\section{Core and shell radii of an oxidised silicon wire}

\subsection{Premises and the area relation}

A long silicon wire of circular cross-section has initial radius $a_0$. Thermal oxidation converts it from the surface inwards, and at a later stage a silicon core of radius $a$ remains inside an oxide shell of outer radius $b$. The relation between $a_0$, $a$ and $b$ follows from five premises:
\begin{enumerate}
\item all silicon consumed stays in the oxide;
\item core and shell remain circular and concentric, and the state is the same at every height along the wire;
\item a segment of the wire keeps its length;
\item the remaining silicon is undeformed;
\item the oxide has a fixed number density $n_{\mathrm{ox}}$ of silicon atoms.
\end{enumerate}
Let $n_{\mathrm{Si}}$ be the number density of atoms in silicon. The expansion ratio is
\begin{equation}
g=\frac{n_{\mathrm{Si}}}{n_{\mathrm{ox}}},
\label{eq:g}
\end{equation}
the volume of oxide per volume of silicon consumed. Since lengths along the axis are fixed, $g$ is also the ratio of cross-sectional areas. Conservation of silicon atoms per unit length gives
\begin{equation}
n_{\mathrm{ox}}\,\pi\,(b^2-a^2)=n_{\mathrm{Si}}\,\pi\,(a_0^2-a^2),
\label{eq:atoms}
\end{equation}
and therefore
\begin{equation}
b=\sqrt{a^2+g\,(a_0^2-a^2)} .
\label{eq:b}
\end{equation}
For a fully oxidised wire, $a=0$ and $b=\sqrt{g}\,a_0$.

Equation~(\ref{eq:atoms}) compares the first state with the last. It does not show how oxide formed early makes room for oxide formed later beneath it. A model with three cells displays this motion and can be solved in closed form.

\subsection{A wire of three cells}

Divide the unoxidised wire by two circles of radii $a$ and $m$, with $a<m<a_0$. Cell 1 is the disc inside $a$, cell 2 the annulus between $a$ and $m$, and cell 3 the annulus between $m$ and $a_0$. The cells are converted one at a time in the order 3, 2, 1. Two annuli are the smallest number for which new oxide forms beneath old oxide while a core remains.

Areas are measured in units of $\pi$. The initial cell areas are
\begin{equation}
s_1=a^2,\qquad s_2=m^2-a^2,\qquad s_3=a_0^2-m^2 .
\label{eq:s}
\end{equation}
Let $f_k=1$ for a cell of silicon and $f_k=g$ for a cell of oxide, and let $R_k$ be the current outer radius of cell $k$. A circle centred on the axis is fixed by the area it encloses, so
\begin{equation}
\begin{pmatrix}R_1^2\\ R_2^2\\ R_3^2\end{pmatrix}
=
\begin{pmatrix}1&0&0\\ 1&1&0\\ 1&1&1\end{pmatrix}
\begin{pmatrix}f_1&0&0\\ 0&f_2&0\\ 0&0&f_3\end{pmatrix}
\begin{pmatrix}s_1\\ s_2\\ s_3\end{pmatrix}.
\label{eq:matrix}
\end{equation}
This is the complete solution of the model. Its states follow by inserting the factors $f_k$.

\paragraph{First step.} Cell 3 is oxide and the silicon core has radius $m$:
\begin{equation}
R_1^2=a^2,\qquad R_2^2=m^2,\qquad R_3^2=m^2+g\,(a_0^2-m^2).
\label{eq:one}
\end{equation}

\paragraph{Second step.} Cells 2 and 3 are oxide and the core has radius $a$:
\begin{equation}
\begin{aligned}
R_1^2&=a^2,\\
R_2^2&=a^2+g\,(m^2-a^2),\\
R_3^2&=a^2+g\,(m^2-a^2)+g\,(a_0^2-m^2)\\
&=a^2+g\,(a_0^2-a^2).
\end{aligned}
\label{eq:two}
\end{equation}

\paragraph{Third step.} All cells are oxide:
\begin{equation}
R_1^2=g\,a^2,\qquad R_2^2=g\,m^2,\qquad R_3^2=g\,a_0^2 .
\label{eq:three}
\end{equation}

The second step shows the mechanism. Subtracting Eq.~(\ref{eq:one}) from Eq.~(\ref{eq:two}) gives the same change for both boundaries of the old oxide,
\begin{equation}
\Delta(R_2^2)=\Delta(R_3^2)=(g-1)(m^2-a^2).
\label{eq:shift}
\end{equation}
The old oxide keeps its area $g(a_0^2-m^2)$ and, for $g>1$, moves outwards as a wider and thinner ring. The dividing radius $m$ has cancelled from $R_3$ in Eq.~(\ref{eq:two}), so the final outer radius does not depend on where the conversion was interrupted.

\subsection{Numbers for a thinned pillar}

Consider a section of an etched silicon pillar to which the premises apply, with initial radius $a_0=100$ nm and a core thinned to $a=60$ nm. The expansion ratio is an assumed parameter, $g=2.25$, and the dividing circle is placed at the assumed radius $m=80$ nm. The radii below belong to this model. The last column is Eq.~(\ref{eq:b}) evaluated with the core radius in the second column.

\begin{center}
\begin{tabular}{lccccc}
\hline
Oxidised cells & Core (nm) & $R_1$ (nm) & $R_2$ (nm) & $R_3$ (nm) & $b$ (nm)\\
\hline
none & 100 & 60 & 80 & 100 & 100.0\\
3 & 80 & 60.0 & 80.0 & 120.4 & 120.4\\
2, 3 & 60 & 60.0 & 99.5 & 134.2 & 134.2\\
1, 2, 3 & 0 & 90.0 & 120.0 & 150.0 & 150.0\\
\hline
\end{tabular}
\end{center}

When the core has shrunk to 60 nm, the outer radius is 134.2 nm and the oxide is 74.2 nm thick. In the second step the inner boundary of the old oxide moves from 80.0 nm to 99.5 nm and its outer boundary from 120.4 nm to 134.2 nm. The thickness of this ring falls from 40.4 nm to 34.7 nm at constant area.

\subsection{Comparison with the general statement}

The columns $R_3$ and $b$ agree because Eqs.~(\ref{eq:one})--(\ref{eq:three}) give Eq.~(\ref{eq:b}) for core radii $m$, $a$ and $0$. The agreement holds for any number of cells. Let the converted region be divided at radii $\rho_0=a<\rho_1<\dots<\rho_N=a_0$. The outer radius then obeys
\begin{equation}
b^2=a^2+g\sum_{k=1}^{N}(\rho_k^2-\rho_{k-1}^2)=a^2+g\,(a_0^2-a^2),
\label{eq:sum}
\end{equation}
since the sum telescopes. Refining the cells changes the number of intermediate states and leaves the relation between $a$ and $b$ as it was.

In the continuous limit every circle of initial radius $r$ between $a$ and $a_0$ plays the part of the dividing circle. Its current radius $R$ is given by
\begin{equation}
R^2=a^2+g\,(r^2-a^2).
\label{eq:map}
\end{equation}
Differentiation at fixed $r$ yields
\begin{equation}
R\,\frac{\partial R}{\partial a}=-(g-1)\,a .
\label{eq:rate}
\end{equation}
If the core radius decreases at the rate $w=-\mathrm{d}a/\mathrm{d}t>0$, oxide at radius $R$ has the outward velocity
\begin{equation}
v(R)=(g-1)\,\frac{a\,w}{R}.
\label{eq:v}
\end{equation}
The product $Rv$ does not depend on $R$, so the divergence $R^{-1}\,\partial(Rv)/\partial R$ vanishes. Oxide already formed flows at constant density, which is the continuous form of Eq.~(\ref{eq:shift}). At the outer surface, where $R=b$, integration of Eq.~(\ref{eq:rate}) from core radius $a_0$ down to $a$ gives
\begin{equation}
b^2-a_0^2=(g-1)(a_0^2-a^2),
\label{eq:growth}
\end{equation}
which is Eq.~(\ref{eq:b}) rearranged.

How do circles marked in the original silicon move as the core shrinks? The plot shows the current radii of the outer surface and of two circles with initial radii $r=80$ nm and $r=60$ nm, together with the core radius, for $a_0=100$ nm and $g=2.25$. Each inner circle stays at rest until the interface reaches it, where its curve meets that of the core radius, and from then on it moves outwards with the oxide.

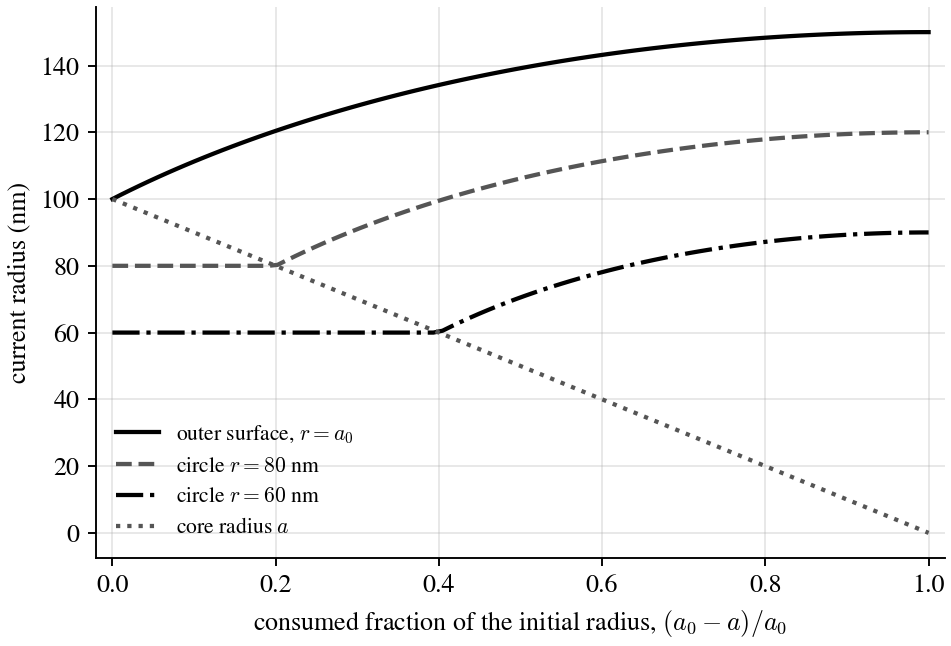

Equation~(\ref{eq:map}) also fixes the stretch of the oxide. A circle has $R=r$ at the moment when the interface reaches it. Its later circumferential stretch is $\lambda_\theta=R/r$, with
\begin{equation}
\lambda_\theta^2=g-(g-1)\frac{a^2}{r^2}.
\label{eq:stretch}
\end{equation}
For $g>1$ this rises from 1 at the interface to its largest value at the outer surface. In the model with a core of 60 nm, the stretch is 1.24 on the dividing circle and 1.34 on the outer surface.

\subsection{Curved and flat oxide}

Let $s=a_0-a$ be the depth of silicon consumed. On a flat face with all expansion along the normal, the oxide thickness is $gs$. For the wire, Eq.~(\ref{eq:b}) gives
\begin{equation}
b-a=\frac{b^2-a^2}{b+a}=g\,s\,\frac{a_0+a}{b+a}.
\label{eq:thick}
\end{equation}
If $a_0\to\infty$ at fixed $s$, both $a/a_0$ and $b/a_0$ tend to 1 and the flat result $gs$ is recovered. At finite radius,
\begin{equation}
b^2-(a+gs)^2=-g\,(g-1)\,s^2,
\label{eq:flat}
\end{equation}
so for $g>1$ and $s>0$ the shell on the wire is thinner than the flat oxide that consumes the same depth. In the model the thicknesses are 74.2 nm on the wire and 90.0 nm on the flat face.

\subsection{The part played by fixed length}

The factor $\sqrt g$ for full oxidation rests on the third premise. Suppose instead that a fully oxidised segment is longer than the original silicon segment by a factor $\lambda_z$. Conservation of silicon then requires
\begin{equation}
\lambda_z\,b^2=g\,a_0^2,\qquad b=a_0\sqrt{g/\lambda_z}.
\label{eq:axial}
\end{equation}
With $\lambda_z=1$ this is the radius in Eq.~(\ref{eq:three}), here 150.0 nm. Isotropic expansion means $b/a_0=\lambda_z$, hence $\lambda_z=g^{1/3}$ and $b=g^{1/3}a_0$, which is 131.0 nm for the same parameters. The volume ratio is the same in both cases, and the axial condition decides how it is shared between radius and length.

\subsection{Problems}

\paragraph{1. Equal areas.} At which core radius do core and oxide have equal cross-sectional areas?

\emph{Solution.} The condition $g(a_0^2-a^2)=a^2$ gives $a=a_0\sqrt{g/(1+g)}$. For the model wire this is 83.2 nm.

\paragraph{2. Interrupted oxidation.} After the first step the oxide is removed without loss of silicon. The wire is then oxidised until its core radius is $a$. Find the new outer radius.

\emph{Solution.} The second oxidation starts from radius $m$, so Eq.~(\ref{eq:b}) gives $b'=\sqrt{a^2+g(m^2-a^2)}$. This equals $R_2$ in Eq.~(\ref{eq:two}), or 99.5 nm in the model. Under the stated premises, removing the old oxide leaves the radii of the new shell unchanged.

\paragraph{3. Expansion ratio from three radii.} A made-up reading gives an outer radius of 130 nm for the initial and core radii used above. Which value of $g$ does it imply?

\emph{Solution.} Solving Eq.~(\ref{eq:b}) for the expansion ratio gives
\begin{equation}
g=\frac{b^2-a^2}{a_0^2-a^2},
\label{eq:inverse}
\end{equation}
and the reading implies $g=2.08$.